\section*{Jamming limit of the oxygen supply on immobile metal sites}

\textbf{Problem.} In the oxygen pulse of a metal atomic layer deposition cycle, O$_2$ dissociates irreversibly on adjacent empty pairs of sites. The sites form a Bethe lattice, an infinite tree in which each site has $z\ge 2$ neighbours; $z=2$ is a linear row. All sites start empty, each empty pair fills independently at a constant rate $k$, and O atoms neither hop nor desorb. Find the filled fraction $\theta$, its limits and crossovers, and the oxygen-limited growth per cycle for a model of step-edge rows on Pt.

\subsection*{(a) Dimensional analysis}

Let $a$ be the site spacing. Assign each empty pair a capture area $a^2$ and a sticking probability $S$. An ideal gas of molecular mass $m$, pressure $p$ and temperature $T$ delivers the Hertz--Knudsen flux $p/\sqrt{2\pi m k_BT}$, so
\begin{equation}
k=\frac{S a^2 p}{\sqrt{2\pi m k_BT}},\qquad \tau=kt .
\label{eq:rate}
\end{equation}
The filling rules contain two dimensional quantities, $k$ and the pulse time $t$, which form the single group $\tau$. Hence $\theta=\theta(\tau,z)$. The jammed fraction $\theta_J=\theta(\infty,z)$ is independent of $p$, $T$, $m$, $S$ and $a$. The exposure $pt$ needed to reach a given fraction of it scales as $\sqrt{mT}/(Sa^2)$.

\subsection*{(b) Filling kinetics and the jam}

A connected cluster of $n$ sites on a tree has $n-1$ internal bonds and $nz-2(n-1)=n(z-2)+2$ outward bonds, whatever its shape. We therefore seek a probability $P_n$ of the cluster being empty that depends on $n$ and not on shape. An empty cluster is lost through any internal bond, or through an outward bond whose far site is also empty:
\begin{equation}
\frac{dP_n}{d\tau}=-(n-1)P_n-[n(z-2)+2]P_{n+1},\qquad P_n(0)=1 .
\label{eq:hier}
\end{equation}
Substituting $P_n=e^{-(n-1)\tau}u^{n(z-2)+2}$ reduces all these equations to one:
\begin{equation}
\frac{du}{d\tau}=-e^{-\tau}u^{z-1},\qquad u(0)=1 .
\end{equation}
Separation of variables gives $u^{-(z-2)}=1+(z-2)(1-e^{-\tau})$ for $z>2$, and $\ln u=-(1-e^{-\tau})$ for $z=2$. Since $1-\theta=P_1=u^z$,
\begin{equation}
1-\theta=
\begin{cases}
\left[1+(z-2)(1-e^{-\tau})\right]^{-z/(z-2)}, & z>2,\\[4pt]
\exp\left[-2(1-e^{-\tau})\right], & z=2 .
\end{cases}
\label{eq:theta}
\end{equation}
This solution is unique. The loss coefficients in \eqref{eq:hier} sum to at most $zn$, so $r$ successive integrations bound the difference of two solutions by $\binom{n+r-1}{r}(z\tau)^r$. The bound vanishes as $r\to\infty$ for $z\tau<1$, and the argument repeats on the following intervals.

As $\tau\to\infty$, $P_2\to0$ while $P_1$ stays finite: the remaining vacancies are isolated and cannot accept O$_2$. Their fraction is
\begin{equation}
\boxed{P_J=1-\theta_J=(z-1)^{-z/(z-2)},\qquad P_J=e^{-2}\ \text{for } z=2 .}
\label{eq:jam}
\end{equation}

\subsection*{(c) Short and long pulses}

At $\tau=0$, equation \eqref{eq:hier} gives $P_1'=-z$ and $P_2'=-(2z-1)$, so $P_1''=z(2z-1)$. For $z\tau\ll1$,
\begin{equation}
\theta=z\tau\left[1-\frac{2z-1}{2}\,\tau+O(\tau^2)\right].
\end{equation}
The factor $2z-1$ counts the bonds through which an empty pair is lost: its own and $2(z-1)$ adjoining ones.

For $\tau\gg1$, write \eqref{eq:theta} as $P_1=P_J[1-(z-2)e^{-\tau}/(z-1)]^{-z/(z-2)}$ and expand in $e^{-\tau}$:
\begin{equation}
\theta_J-\theta=\frac{zP_J}{z-1}\,e^{-\tau}\left[1+e^{-\tau}+O(e^{-2\tau})\right].
\label{eq:late}
\end{equation}
Expanding the $z=2$ form directly gives the same expression. The plateau is approached with time constant $1/k$ for each $z$.

Define the crossover $\tau_\times$ as the dose at which the initial tangent meets the plateau. Define the saturation dose $\tau_\eta$ by $\theta=(1-\eta)\theta_J$, where $\eta$ is a small tolerance. Then, using \eqref{eq:late} for the latter,
\begin{equation}
\tau_\times=\frac{\theta_J}{z},\qquad
\tau_\eta=\ln\frac{zP_J}{(z-1)\,\eta\,\theta_J}+O(\eta).
\label{eq:cross}
\end{equation}

\subsection*{(d) Small and large coordination}

Treat $z=2+\delta$ as continuous in \eqref{eq:jam}. The series of $\ln(1+\delta)$ gives
\begin{equation}
\ln P_J=-\frac{2+\delta}{\delta}\ln(1+\delta)
=-2-\frac{\delta^2}{6}+\frac{\delta^3}{6}+O(\delta^4).
\end{equation}
The general formula thus tends to $e^{-2}$, with no term linear in $\delta$.

For $z\gg1$, expand $\ln P_J=-[1+2/(z-2)]\,[\ln z+\ln(1-1/z)]$ and exponentiate:
\begin{equation}
P_J=\frac1z\left[1-\frac{2\ln z-1}{z}+O\!\left(\frac{\ln^2z}{z^2}\right)\right].
\end{equation}
The leading forms $e^{-2}$ and $1/z$ cross at $z=e^2=7.39$. In the table, $\tau_\eta$ is solved from \eqref{eq:theta} with $\eta=0.01$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$z$ & $P_J$ & $\theta_J$ & $\tau_\times$ & $\tau_\eta$\\
\hline
2 & 0.135 & 0.865 & 0.432 & 3.47\\
3 & 0.125 & 0.875 & 0.292 & 3.11\\
4 & 0.111 & 0.889 & 0.222 & 2.87\\
6 & 0.0894 & 0.911 & 0.152 & 2.55\\
\hline
\end{tabular}
\end{center}

For $z=2$ the logarithm in \eqref{eq:cross} gives $\tau_\eta\approx3.44$.

\subsection*{(e) Short and long rows}

Let inert kinks cut a row into segments of $N$ sites, which adds the group $N$. Let $V_N$ be the mean number of vacancies in a jammed segment, with $V_0=0$ and $V_1=1$. The first molecule lands on each of the $N-1$ bonds with equal probability and leaves two independent segments, so
\begin{equation}
(N-1)V_N=2\sum_{j=0}^{N-2}V_j .
\end{equation}
The generating function $G(y)=\sum_N V_Ny^N$ obeys $yG'-G=2y^2G/(1-y)$ with $G'(0)=1$. Its solution is $G=ye^{-2y}/(1-y)^2$, whose coefficients are
\begin{equation}
V_N=\sum_{j=0}^{N-1}(N-j)\frac{(-2)^j}{j!}.
\label{eq:finite}
\end{equation}
The shortest segments, $N=1,2,3,4$, have filled fractions $\theta_N=1-V_N/N=0,\ 1,\ 2/3,\ 5/6$.

Extending the sum to infinity gives $(N+2)e^{-2}$. For $N\ge2$ the added terms alternate and do not grow in magnitude, so the first nonzero one bounds the remainder:
\begin{equation}
\theta_N=1-e^{-2}-\frac{2e^{-2}}{N}+R_N,\qquad
|R_N|\le\frac{2^{N+1}}{N\,(N+1)!}.
\end{equation}
Each end of a long segment therefore adds $e^{-2}$ of a vacancy. The $1/N$ term equals the fraction $\eta$ of $\theta_J$ at $N_\eta=2e^{-2}/(\eta\theta_J)=31.3$, which marks the crossover to the infinite row at this tolerance.

\subsection*{(f) Range of the immobility premise}

Allow hops to each empty neighbour at a rate $w=\nu e^{-E/k_BT}$, with attempt frequency $\nu$ and barrier $E$. The probability that a given atom hops during the pulse is at most $zwt$. This bound equals 1 at $E_\times$ and falls below $\eta$ for $E>E_\eta$, where
\begin{equation}
E_\times=k_BT\ln(z\nu t),\qquad E_\eta=E_\times+k_BT\ln(1/\eta).
\label{eq:barrier}
\end{equation}
In the opposite limit, $w/k\to\infty$ at fixed $\tau$, hopping randomises the occupations between adsorption events. Then $P_2=P_1^2$, and $P_1'=-zP_1^2$ gives $P_1=1/(1+z\tau)$. This tends to zero at large dose, so the residue \eqref{eq:jam} is a consequence of immobility.

\subsection*{(g) Growth per cycle on step-edge rows}

Take infinite rows ($z=2$) a distance $L$ apart, separated by terraces that hold no oxygen. The O coverage per area is $\theta/(aL)$. Suppose that the precursor pulse consumes all this oxygen, deposits one metal atom per $b$ O atoms, and restores empty rows of the same geometry. An fcc deposit with nearest-neighbour distance $a$ has volume $a^3/\sqrt2$ per atom, so the mean thickness gained per cycle is
\begin{equation}
\boxed{g=g_0\,\theta,\qquad g_0=\frac{a^2}{\sqrt2\,bL}.}
\label{eq:growth}
\end{equation}
Here $g_0$ is the growth that completely filled rows would supply.

For the model of Pt steps we assume $a=0.28$ nm, $L=2$ nm, $S=0.05$, $b=2$ and $\nu=10$ THz; the numbers that rest on these belong to the model. The pulse has $p=0.1$ Pa, $T=500$ K and $t=0.5$ s, with $m=32$ amu.

\begin{itemize}
\item Equation \eqref{eq:rate} gives $k=8.17$ s$^{-1}$ and $\tau=4.08$.
\item The crossover lies at $\tau_\times/k=0.0529$ s and saturation at $\tau_\eta/k=0.426$ s. The pulse is longer than both and fills $\theta=0.860$.
\item Equation \eqref{eq:barrier} gives $E_\times=1.29$ eV and $E_\eta=1.49$ eV.
\item Equation \eqref{eq:growth} gives $g_0=0.139$~\AA\ and $g=0.119$~\AA\ for this pulse. At the jam, $g=0.120$~\AA.
\item Jammed segments of $N=20$ sites have $\theta_N=0.851$ by \eqref{eq:finite}. At the same site density they give $g=0.118$~\AA.
\end{itemize}

On infinite rows the saturated growth is $1-e^{-2}$, or 86.5\%, of $g_0$. By (a), raising the pressure or lengthening the pulse cannot recover the missing 13.5\% while the O atoms remain immobile.

The plot below shows the filled fraction \eqref{eq:theta} against the dose $\tau$ for $z=2$, 3 and 6, with the fast-hopping limit of (f) for $z=2$. Each curve for immobile atoms levels off below 1; for the row, the initial tangent $2\tau$ meets the plateau $\theta_J=0.865$ at $\tau_\times=0.432$, and the model pulse at $\tau=4.08$ already lies on that plateau. With fast hopping the row instead continues to fill toward $\theta=1$.

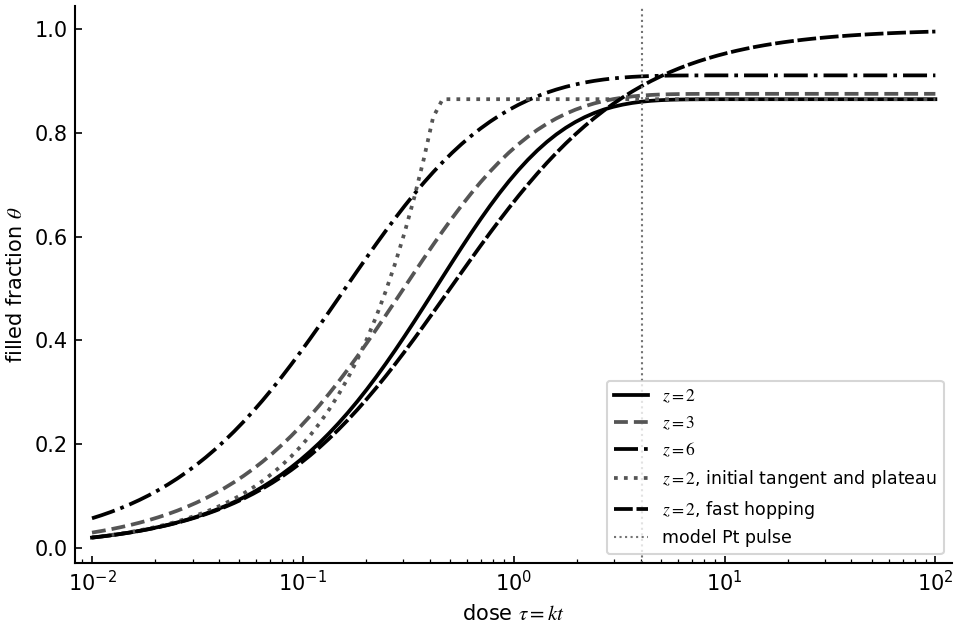

